# The majority-tail correction to junction space charge

**Conventions.** The junction plane is $x=0$. Uniformly doped n-type material with donor density $N_D$ fills $x>0$. In a p-n junction, p-type material with acceptor density $N_A$ fills $x<0$. All dopants are ionized, carriers follow Boltzmann statistics, and both sides have permittivity $\varepsilon$. The elementary charge is $q>0$, the thermal voltage is $V_T=kT/q$, and $\psi$ is the electrostatic potential. The field is $E=-d\psi/dx$, and it vanishes deep in each bulk. A forward voltage $V$ is positive, and $V_{bi}$ is the total band bending, in volts, at $V=0$. The space charge on the n side is $Q$ per unit area.

When $V\neq0$, each majority quasi-Fermi level is taken as flat on its own side, so majority carriers keep their Boltzmann form. Minority carriers are left out until Problem 4.

## Problem 1. The charge behind a given band bending

Let $u(x)=\psi(\infty)-\psi(x)$ on the n side, with $u(0)=u_n>0$. Find $Q$ as a function of $u_n$ without assuming a sharp depletion edge.

**Solution.** The electron density is $n=N_De^{-u/V_T}$, so Poisson's equation reads

$$\frac{d^2u}{dx^2}=\frac{\rho}{\varepsilon},\qquad \rho=qN_D\left(1-e^{-u/V_T}\right).$$

*Predict: which factor turns both sides into something that can be integrated without knowing $u(x)$?*

The factor is $du/dx$. The left side becomes the derivative of $\tfrac12(du/dx)^2$, and the right side becomes $\rho\,du/\varepsilon$. Integrating from $x=0$ to the field-free bulk gives

$$\left(\frac{du}{dx}\right)^2_{x=0}=\frac{2}{\varepsilon}\int_0^{u_n}\rho\,du .$$

Since $E=du/dx$, Gauss's law gives $Q=-\varepsilon E(0)$. Therefore

$$Q^2=2q\varepsilon N_D\left[u_n-V_T+V_Te^{-u_n/V_T}\right].$$

A fully depleted layer with a sharp edge would give $Q^2=2q\varepsilon N_Du_n$. The mobile electrons supply the other two terms.

## Problem 2. What the missing $kT/q$ means

Derive the same relation from a balance of forces, and identify the origin of $-V_T$.

**Solution.** The electric force on the whole n-side charge, per unit area, is

$$\int_0^\infty \rho E\,dx=\int_0^\infty\varepsilon E\frac{dE}{dx}\,dx=-\frac{Q^2}{2\varepsilon}.$$

Now split the force between donors and electrons. The donors contribute $qN_D\int_0^\infty E\,dx=-qN_Du_n$.

*Predict: what must balance the electric force on the electrons?*

It is the gradient of their pressure $nkT$. Differentiating the Boltzmann form gives $-qnE=kT\,dn/dx$, so the electrons contribute $kT[N_D-n(0)]$. Adding the two parts gives

$$\frac{Q^2}{2\varepsilon}=qN_Du_n-kT\,[N_D-n(0)],$$

which is the result of Problem 1. The term $-V_T$ is the bulk electron pressure $N_DkT$ divided by the donor charge density $qN_D$.

There is an equivalent reading in terms of potential. A sharp-edged layer holding the same $Q$ has width $w=Q/(qN_D)$ and potential drop $Q^2/(2q\varepsilon N_D)$. When $n(0)$ is dropped, the real distribution with its electron tail needs a band bending larger by $V_T$.

## Problem 3. Two sides, two tails

Join the n side to a p side, drop the mobile carriers at $x=0$, and find $Q$ for a total band bending $V_{bi}-V$.

**Solution.** On the p side let $v(x)=\psi(x)-\psi(-\infty)$ and $v(0)=v_p$. The hole density is $p=N_Ae^{-v/V_T}$, and the argument of Problem 1 applies with $N_D\to N_A$ and $u_n\to v_p$. With no sheet charge at the junction plane, $\varepsilon E$ is continuous, so the p side holds $-Q$.

*Predict: both sides share $Q$. Should you add their charges or their potential drops?*

Add the drops. With the exponential terms omitted,

$$u_n=\frac{Q^2}{2q\varepsilon N_D}+V_T,\qquad v_p=\frac{Q^2}{2q\varepsilon N_A}+V_T .$$

Their sum is $V_{bi}-V$, hence

$$\boxed{Q=\sqrt{\frac{2q\varepsilon N_AN_D}{N_A+N_D}\left(V_{bi}-V-\frac{2kT}{q}\right)}}$$

for $V_{bi}-V>2kT/q$. Each majority tail contributes one $kT/q$, whatever the doping on its side.

## Problem 4. What does "negligible at $x=0$" require?

At equilibrium, restore both carrier types throughout. Drop only the minority densities deep in the bulk. Find the term that the boxed formula omits.

**Solution.** Each carrier type obeys its own pressure balance, so the mobile pressure at the junction is $kTc_0$, with $c_0=n(0)+p(0)$. The force balances on the two sides become

$$\frac{Q^2}{2\varepsilon}=qN_D(u_n-V_T)+kTc_0=qN_A(v_p-V_T)+kTc_0 .$$

*Predict: what happens to $c_0$ when you work out how the band bending is shared?*

It cancels. Together with $u_n+v_p=V_{bi}$, this gives

$$v_p=V_T+\frac{N_D}{N_A+N_D}(V_{bi}-2V_T).$$

Write $N_r=N_AN_D/(N_A+N_D)$. Substitution yields

$$Q^2=2\varepsilon\left[qN_r(V_{bi}-2V_T)+kTc_0\right].$$

The omitted term, relative to the retained one, is

$$\eta=\frac{c_0}{N_r(V_{bi}/V_T-2)},\qquad c_0=N_Ae^{-v_p/V_T}+N_De^{-u_n/V_T}.$$

The boxed formula therefore requires $\eta\ll1$.

To test this condition, take two model junctions with an assumed intrinsic density $n_i=$ 10¹⁰ cm⁻³ and $V_{bi}=V_T\ln(N_AN_D/n_i^2)$:

| $N_A$ (cm⁻³) | $N_D$ (cm⁻³) | $v_p/V_T$ | $\eta$ | full $Q$ / boxed $Q$ |
|---|---|---|---|---|
| 10¹⁶ | 10¹⁶ | 13.8 | 1.56 × 10⁻⁷ | 1.000 |
| 10¹⁸ | 10¹⁵ | 1.03 | 12.8 | 3.72 |

The symmetric junction meets the condition. The strongly asymmetric one does not: its heavily doped side bends by little more than $V_T$, so many holes remain at $x=0$. 

The full charge stays close to the boxed value while the two dopings are comparable, then climbs well above it as the p side becomes much more heavily doped. The curve gives the ratio of the two charges at equilibrium against $N_A$, with $N_D=$ 10¹⁵ cm⁻³ and $n_i=$ 10¹⁰ cm⁻³ held fixed and $V_{bi}$ following from the dopings.

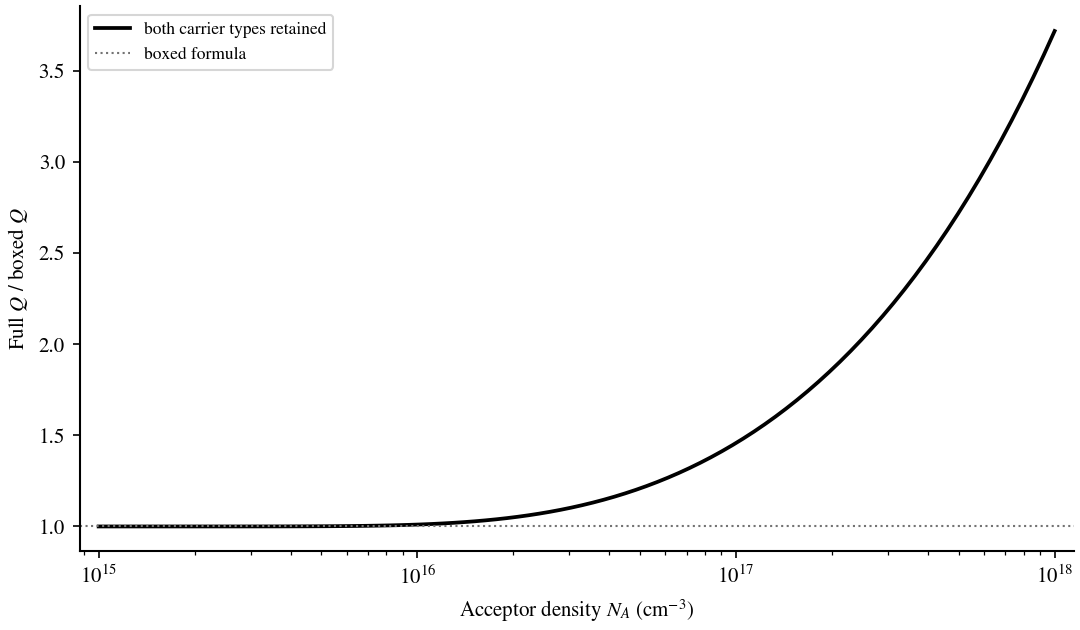

## Problem 5. Replace the p side by a metal

Treat the metal as an ideal conductor in direct contact with the n-type semiconductor. Find $Q$ and the intercept of $1/C^2$ plotted against $V$, where $C=-dQ/dV$ is the capacitance per unit area.

**Solution.** The charge $-Q$ lies on the metal surface, and no potential drop occurs inside the metal.

*Predict: how many thermal voltages must now be subtracted?*

One. The whole band bending $u_n=V_{bi}-V$ belongs to the semiconductor, which has one majority tail. With carriers at $x=0$ dropped, Problem 1 gives

$$\boxed{Q=\sqrt{2q\varepsilon N_D\left(V_{bi}-V-\frac{kT}{q}\right)}}$$

for $V_{bi}-V>kT/q$. Differentiation gives $C=q\varepsilon N_D/Q$, so

$$\frac{1}{C^2}=\frac{2}{q\varepsilon N_D}\left(V_{bi}-V-\frac{kT}{q}\right).$$

The straight line extrapolates to zero at $V=V_{bi}-kT/q$. Adding $kT/q$ to the intercept recovers the band bending.

At equilibrium, the n-side balance of Problem 4 also supplies the omitted term:

$$Q^2=2\varepsilon\left\{qN_D(V_{bi}-V_T)+kT[n(0)+p(0)]\right\}.$$

## Problem 6. Au on n-Si at zero bias

Apply the result to a model Au/n-Si contact at 300 K with $N_D=$ 10¹⁶ cm⁻³. Check whether carriers at the interface may be dropped.

**Data.** The static dielectric constant of Si is 11.7 (compiled value, Ioffe Institute), and its band gap is $E_g=$ 1.12 eV (compiled value, Wing 2021). The barrier height is assumed to be $\Phi_B=$ 0.8 V. The effective densities of states are assumed to be $N_C=$ 3 × 10¹⁹ cm⁻³ and $N_V=$ 2 × 10¹⁹ cm⁻³. The results below belong to this model contact.

**Solution.** *Predict: is the barrier height itself the potential to insert in the formula?*

It is not. The barrier runs from the Fermi level to the conduction-band edge at the interface. In the bulk that edge already lies $kT\ln(N_C/N_D)$ above the Fermi level, so

$$V_{bi}=\Phi_B-V_T\ln\frac{N_C}{N_D}.$$

This gives $V_{bi}=$ 0.5930 V. With $V_T=$ 0.02585 V, the corrected potential is $V_{bi}-V_T=$ 0.5672 V.

Next, check the interface. The electron density there is $N_De^{-V_{bi}/V_T}$, a fraction 1.09 × 10⁻¹⁰ of $N_D$. The hole density follows from the distance between the Fermi level and the valence-band edge:

$$p(0)=N_V\exp\left(-\frac{E_g-q\Phi_B}{kT}\right).$$

Its value is 8.42 × 10¹³ cm⁻³, below one hundredth of $N_D$. The omitted term in $Q^2$ is a fraction 3.84 × 10⁻⁴ of the retained one, so the condition is met.

The formula with one tail now gives:

| Quantity at $V=0$ | Value |
|---|---|
| $Q$ without the tail correction | 4.437 × 10⁻⁸ C/cm² |
| $Q$ with the $kT/q$ correction | 4.339 × 10⁻⁸ C/cm² |
| $Q$ with both carrier types retained | 4.340 × 10⁻⁸ C/cm² |
| Equivalent width $w=Q/(qN_D)$, corrected | 271 nm |
| Interface field magnitude $Q/\varepsilon$, corrected | 4.19 × 10⁴ V/cm |

*Predict: does neglecting the electron tail make the charge too large or too small?*

Too large, because the tail uses up part of the band bending. Here the uncorrected charge exceeds the corrected one by 2.25 %. Subtracting one $kT/q$ leaves a difference from the two-carrier charge that is less than one fiftieth of the uncorrected formula's error.